# Which phonons carry g and f scattering in n-type silicon?

> I am setting up intervalley scattering for electrons in n-Si. My model has six conduction-band minima on the cubic axes at $\pm\kappa\,(2\pi/a)$, with an assumed $\kappa=0.85$. A g process joins opposite valleys and an f process joins valleys on perpendicular axes. The vectors between the valleys stick out of the first Brillouin zone. What phonon wavevectors do I use, and which branches couple? I would also like to see how the same reasoning works for Γ–L and Γ–X transitions in zinc blende.

## Answer

For g the phonon lies on the $\Delta$ axis at $2(1-\kappa)$ and belongs to the LO branch. For f it lies on a square face of the zone, and the LA branch and one TO branch couple. Both processes are Umklapp. The six problems below build this up.

**Conventions.** Wavevector components are in units of $2\pi/a$, where $a$ is the cubic lattice constant. Reciprocal lattice vectors $\mathbf G$ then have three even or three odd integer components. Sublattice A sits on the fcc points and sublattice B is shifted by $\boldsymbol\tau=(a/4)(1,1,1)$. The origin is on an A atom. A lattice wave is

$$\mathbf u(\mathbf r)=\mathbf c_s\,e^{i\mathbf q\cdot\mathbf r},\qquad s=A,B,$$

with $\mathbf r$ the actual atomic position. This component describes absorption of a phonon $\mathbf q$ or emission of a phonon $-\mathbf q$.

**Premises.** Spin is left out, the perturbation $\delta V$ is a local potential linear in $\mathbf u$, and the electron states sit exactly at the band minima. The last premise is what "zero order" means. "Allowed" means that the symmetries below do not force the matrix element to vanish.

---

### Problem 1: Bring the wavevectors into the first zone

*An electron goes from $\mathbf k=(\kappa,0,0)$ to $\mathbf k'=(-\kappa,0,0)$ or to $\mathbf k'=(0,-\kappa,0)$. Find the reduced phonon wavevector, and the values of $\kappa$ for which the process is Umklapp.*

**Solution.** Crystal momentum is conserved up to a reciprocal lattice vector:

$$\mathbf k'-\mathbf k=\mathbf q+\mathbf G .$$

The process is Umklapp if $\mathbf G\neq0$ when $\mathbf q$ is in the first zone. That zone is bounded by the planes halfway to $(\pm2,0,0)$ and its permutations, and halfway to $(\pm1,\pm1,\pm1)$:

$$|q_i|\le1,\qquad |q_x|+|q_y|+|q_z|\le\tfrac32 .$$

*g process.* The difference is $(-2\kappa,0,0)$. For $\tfrac12<\kappa<1$ it violates the first condition. Taking $\mathbf G=(-2,0,0)$ gives

$$\mathbf q_g=(2-2\kappa,\,0,\,0),$$

which satisfies both.

*f process.* The difference is $(-\kappa,-\kappa,0)$. Its components have absolute sum $2\kappa$, so it lies outside the zone for $\kappa>\tfrac34$. Taking $\mathbf G=(-1,-1,-1)$ gives

$$\mathbf q_f=(1-\kappa,\,1-\kappa,\,1).$$

Here the absolute sum is $3-2\kappa$, which is below $\tfrac32$ for $\kappa>\tfrac34$. The point lies on the square face $q_z=1$. The choice $\mathbf G=(-1,-1,1)$ gives the equivalent point with $q_z=-1$, and it is Umklapp as well. The reduction shortens the vector, since

$$2\kappa^2-\left[2(1-\kappa)^2+1\right]=4\kappa-3>0 .$$

---

### Problem 2: Turn symmetry into a selection rule

*Let $M[\mathbf u]=\int\psi_f^*\,\delta V[\mathbf u]\,\psi_i\,d^3r$. What does a space-group operation say about $M$?*

**Solution.** Write an operation as $g=\{R|\mathbf t\}$, meaning $\mathbf r\to R\mathbf r+\mathbf t$. It acts on functions and displacements by

$$(gf)(\mathbf r)=f(g^{-1}\mathbf r),\qquad (g\mathbf u)(\mathbf r)=R\,\mathbf u(g^{-1}\mathbf r).$$

The undisplaced crystal is invariant under $g$, so $g\,\delta V[\mathbf u]=\delta V[g\mathbf u]$. Let $\Phi=\psi_f^*\psi_i$ satisfy $g\Phi=\lambda\Phi$. A change of integration variable gives

$$M[\mathbf u]=\int (g\Phi)\,(g\,\delta V[\mathbf u])\,d^3r=\lambda\,M[g\mathbf u].$$

If the wave satisfies $g\mathbf u=\mu\mathbf u$, then $M=\lambda\mu M$. Hence

$$\boxed{M=0\quad\text{unless}\quad\lambda\mu=1 .}$$

For a lattice translation $\mathbf R$, $\lambda=e^{i(\mathbf k'-\mathbf k)\cdot\mathbf R}$ and $\mu=e^{-i\mathbf q\cdot\mathbf R}$. The rule then returns the momentum condition of Problem 1.

We also need the action on the amplitudes. If $R\mathbf q=\mathbf q$, then $\mathbf q\cdot R^{-1}(\mathbf r-\mathbf t)=\mathbf q\cdot(\mathbf r-\mathbf t)$, and two cases arise:

- An operation with $\mathbf t=0$ that keeps each sublattice gives $\mathbf c_s\to R\mathbf c_s$.
- An operation with $\mathbf t=\boldsymbol\tau$ that exchanges the sublattices gives $\mathbf c_A\to e^{-i\mathbf q\cdot\boldsymbol\tau}R\mathbf c_B$ and $\mathbf c_B\to e^{-i\mathbf q\cdot\boldsymbol\tau}R\mathbf c_A$.

---

### Problem 3: Practise on zinc blende

*Which phonons connect a $\Gamma_1$ state to an $L_1$ state, and a $\Gamma_1$ state to an $X_1$ state?*

**Solution.** The point operations of zinc blende are those of the tetrahedron, with $\mathbf t=0$ about an A atom. The labels $\Gamma_1$, $L_1$ and $X_1$ mean invariance under every such operation that keeps the respective wavevector up to a $\mathbf G$. So $\lambda=1$, and the phonon needs $\mu=1$.

*Γ to L.* Take $\mathbf q=(\tfrac12,\tfrac12,\tfrac12)$. The threefold rotation about [111] leaves $\mathbf c_s$ unchanged if $\mathbf c_s\parallel[111]$. The mirrors containing this axis then leave it unchanged too. The amplitudes $c_A$ and $c_B$ remain free, which makes two longitudinal modes: **LA and LO both couple.**

*Γ to X.* Take $\mathbf q=(1,0,0)$. The twofold rotation about $x$ reverses transverse displacements, so they drop out. The twofold rotation about $z$ reverses $\hat{\mathbf x}$ and sends $\mathbf q$ to $-\mathbf q$, which is equivalent to $\mathbf q$. Rewriting the wave with $\mathbf q$ brings in the factor $e^{-2i\mathbf q\cdot\mathbf r}$. This equals $1$ on A sites, and on B sites it equals

$$e^{-2i\mathbf q\cdot\boldsymbol\tau}=e^{-i\pi}=-1 .$$

Therefore

$$c_A\to-c_A,\qquad c_B\to+c_B .$$

The two longitudinal normal modes at X each move one sublattice, and **one of them couples**: the mode in which B moves. If the origin is put on a B atom instead, the roles of the sublattices in this statement are exchanged along with the meaning of $X_1$.

Whether this mode is called LA or LO depends on its frequency. Suppose forces act between adjacent (100) planes with constant $\gamma$ per atom. The A planes stay at rest between B planes that move oppositely, and $\omega^2=2\gamma/m_B$. The coupled mode is then LA for $m_B>m_A$ and LO for $m_B<m_A$.

---

### Problem 4: The g process in the diamond structure

*Both sublattices now hold the same element, and the valley states have symmetry $\Delta_1$. Which branch carries the g process?*

**Solution.** The diamond structure adds operations with $\mathbf t=\boldsymbol\tau$ that exchange A and B. The label $\Delta_1$ means that

$$\{R|\mathbf t\}\psi_{\mathbf k}=e^{-i\mathbf k\cdot\mathbf t}\psi_{\mathbf k}\qquad\text{for every operation with }R\mathbf k=\mathbf k .$$

Without spin the Hamiltonian is real, so $\psi_{-\mathbf k}^*$ can be chosen equal to $\psi_{\mathbf k}$. Hence $\Phi=\psi_{\mathbf k}^2$ and $\lambda=e^{-2i\mathbf k\cdot\mathbf t}$.

*Transverse waves.* The twofold rotation about $x$ has $\mathbf t=0$ and $\lambda=1$. It gives $\mu=-1$ for displacements along $y$ or $z$. All TA and TO modes are forbidden.

*Longitudinal waves.* Start with the unreduced wavevector $\mathbf Q=-2\mathbf k$. The glide $y\to-y$ with $\mathbf t=\boldsymbol\tau$ requires

$$\mu=e^{2i\mathbf k\cdot\boldsymbol\tau}=e^{-i\mathbf Q\cdot\boldsymbol\tau}.$$

By Problem 2 the glide maps $(c_A,c_B)$ to $e^{-i\mathbf Q\cdot\boldsymbol\tau}(c_B,c_A)$. So $c_B=c_A$ at $\mathbf Q$. The other operations that keep the $x$ axis give the same condition or none.

Now reduce the wavevector with $\mathbf q_g=\mathbf Q+\mathbf G_0$ and $\mathbf G_0=(2,0,0)$. The same displacement is

$$c_s e^{i\mathbf Q\cdot\mathbf r}=c_s e^{-i\mathbf G_0\cdot\mathbf r}\,e^{i\mathbf q_g\cdot\mathbf r},$$

with $e^{-i\mathbf G_0\cdot\mathbf r}=1$ on A and $-1$ on B. In the first zone the allowed mode therefore has

$$c_B=-c_A .$$

At $\mathbf q\to0$ the combination $c_B=+c_A$ is a rigid translation and $c_B=-c_A$ is the optical vibration. The glide keeps the two combinations apart along the whole axis, so the allowed branch is **LO**, and LA is forbidden. The Umklapp vector supplies the sign that decides between them.

---

### Problem 5: The f process in the diamond structure

*Which of the six branches couple $\mathbf k_1=(\kappa,0,0)$ to $\mathbf k_2=(0,\kappa,0)$?*

**Solution.** The unreduced wavevector is $\mathbf Q=\mathbf k_2-\mathbf k_1=(-\kappa,\kappa,0)$, and $\Phi=\psi_2^*\psi_1$. Two operations generate the group that keeps $\mathbf Q$.

*Glide $z\to-z$ with $\mathbf t=\boldsymbol\tau$.* It keeps both valleys, so

$$\lambda=e^{i(\mathbf k_2-\mathbf k_1)\cdot\boldsymbol\tau}=1,$$

because $\mathbf k_1\cdot\boldsymbol\tau=\mathbf k_2\cdot\boldsymbol\tau$. Also $\mathbf Q\cdot\boldsymbol\tau=0$. The condition $\mu=1$ says that $\mathbf c_B$ is the mirror image of $\mathbf c_A$ under $z\to-z$.

*Mirror $m:(x,y,z)\to(-y,-x,z)$ with $\mathbf t=0$.* It carries $\mathbf k_1$ to $-\mathbf k_2$. The state $\psi_2^*$ also belongs to $-\mathbf k_2$, so its phase can be chosen to make $\psi_2^*=m\psi_1$. Then

$$\Phi=(m\psi_1)\,\psi_1,\qquad m\Phi=\Phi,$$

since $m^2=1$. So $\lambda=1$, and the displacements must satisfy $m\mathbf c_s=\mathbf c_s$. This leaves the directions $\hat{\mathbf e}=(-1,1,0)/\sqrt2$, which is parallel to $\mathbf Q$, and $\hat{\mathbf z}$.

Together the conditions give

$$\mathbf c_A=\alpha\hat{\mathbf e}+\beta\hat{\mathbf z},\qquad \mathbf c_B=\alpha\hat{\mathbf e}-\beta\hat{\mathbf z}.$$

Two of the six modes are allowed. Their patterns at small $Q$ along this direction name the branches:

| Pattern | Branch from Γ | f process |
|---|---|---|
| $\hat{\mathbf e}$, in phase | LA | allowed |
| $\hat{\mathbf z}$, opposed | TO | allowed |
| $\hat{\mathbf e}$, opposed | LO | forbidden by the glide |
| $\hat{\mathbf z}$, in phase | TA | forbidden by the glide |
| $[110]$, in phase | TA | forbidden by the mirror |
| $[110]$, opposed | TO | forbidden by the mirror |

The two allowed patterns have the same symmetry, so they can mix at finite $Q$. The names then follow the order of frequency within this symmetry class: the lower branch starts at Γ as LA and the upper one as TO. So **LA and TO** carry the f process. These names refer to the unreduced direction $[\bar110]$. Seen from the reduced wavevector near $(0,0,1)$, a displacement along $z$ would look nearly longitudinal, although the vibration is the same.

---

### Problem 6: Put n-Si into the result

*Start in the $+x$ valley with $\kappa=0.85$. List the phonons for all five final valleys. Then estimate the g-phonon energy and its occupation at $300$ K.*

**Solution.** Problem 1 and the cubic symmetry give:

| Final valley | Type | Reduced $\mathbf q$ | $\mathbf G$ | Allowed |
|---|---|---|---|---|
| $-x$ | g | $(0.30,\,0,\,0)$ | $(-2,0,0)$ | LO |
| $+y$ | f | $(0.15,\,-0.15,\,1)$ | $(-1,1,-1)$ | LA, TO |
| $-y$ | f | $(0.15,\,0.15,\,1)$ | $(-1,-1,-1)$ | LA, TO |
| $+z$ | f | $(0.15,\,1,\,-0.15)$ | $(-1,-1,1)$ | LA, TO |
| $-z$ | f | $(0.15,\,1,\,0.15)$ | $(-1,-1,-1)$ | LA, TO |

All five processes are Umklapp. The lengths are $|\mathbf q_g|=0.30$ and $|\mathbf q_f|=1.022$, and $\mathbf q_f$ is tilted by $12.0$ degrees from the nearest cubic axis.

*Energy of the g phonon.* For longitudinal waves along $x$, whole (100) planes move rigidly. They are $a/4$ apart and have equal masses. Assume that forces act between adjacent planes alone. The twofold rotation about $z$ through an atom exchanges its two neighbouring planes, so all force constants equal one $\gamma$. The equation of motion gives

$$m\omega^2=2\gamma\left[1-\cos(Qa/4)\right],\qquad \omega=\omega_\Gamma\left|\sin(Qa/8)\right| .$$

The maximum $\omega_\Gamma$ occurs at $Q=4\pi/a$, which reduces to the optical mode at Γ.

For its wavenumber I take the compiled TO value $\tilde\nu=517$ cm⁻¹ (Ioffe Institute) as the zone-centre frequency. It serves for LO as well. Cubic symmetry makes the three optical modes at Γ equivalent apart from polar forces. These vanish because the two atoms carry equal effective charges that must add to zero.

Problem 4 selects the in-phase wave at $|Q|=2\kappa\,(2\pi/a)$. Hence

$$\hbar\omega_{\rm LO}=hc\,\tilde\nu\,\sin\frac{\pi\kappa}{2}=62.3\ \text{meV}.$$

The forbidden LA mode at the same reduced wavevector has

$$\hbar\omega_{\rm LA}=hc\,\tilde\nu\,\cos\frac{\pi\kappa}{2}=15.0\ \text{meV}.$$

Both energies are results of the plane model with the assumed $\kappa$.

The phonon energy $\hbar\omega$ of the two longitudinal branches in the plane model is plotted against the reduced wavevector $q$ along the $\Delta$ axis, with $\tilde\nu=517$ cm⁻¹ held fixed. At the marked g wavevector, $q_g=0.30$, the allowed LO branch lies far above the forbidden LA branch. The gap between them narrows as $q$ grows, and the branches meet at the zone boundary $q=1$.

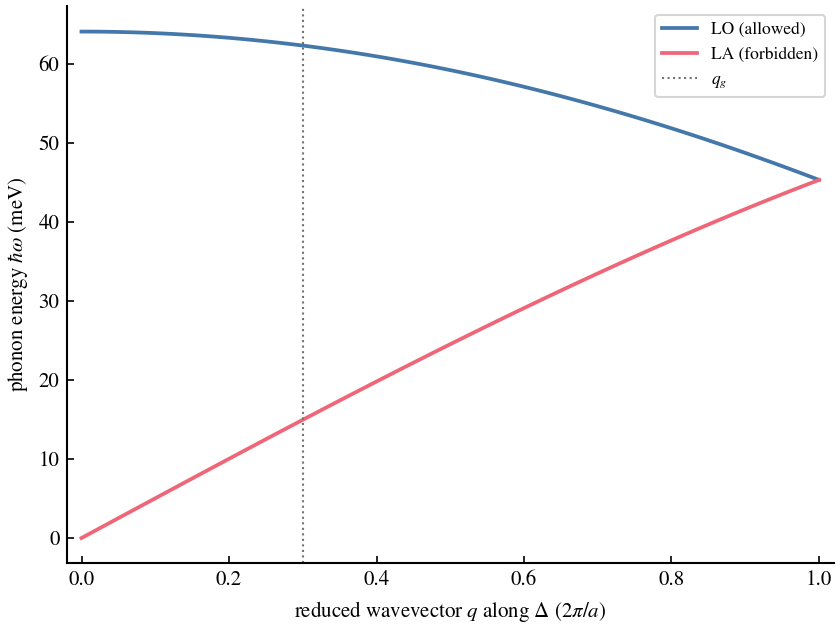

*Occupation.* With $N=1/(e^{\hbar\omega/k_BT}-1)$, the allowed mode has $N_{\rm LO}=0.0986$. The squared matrix element is proportional to $N$ for absorption and to $N+1$ for emission, so

$$\frac{N_{\rm LO}+1}{N_{\rm LO}}=e^{\hbar\omega_{\rm LO}/k_BT}=11.1.$$

Choosing the LA branch by mistake would put $N_{\rm LA}=1.28$ in place of $N_{\rm LO}$, which multiplies the occupation factor for absorption by $12.9$.

For your scattering table, each valley therefore has one g partner, reached through LO phonons, and four f partners, reached through LA and TO phonons.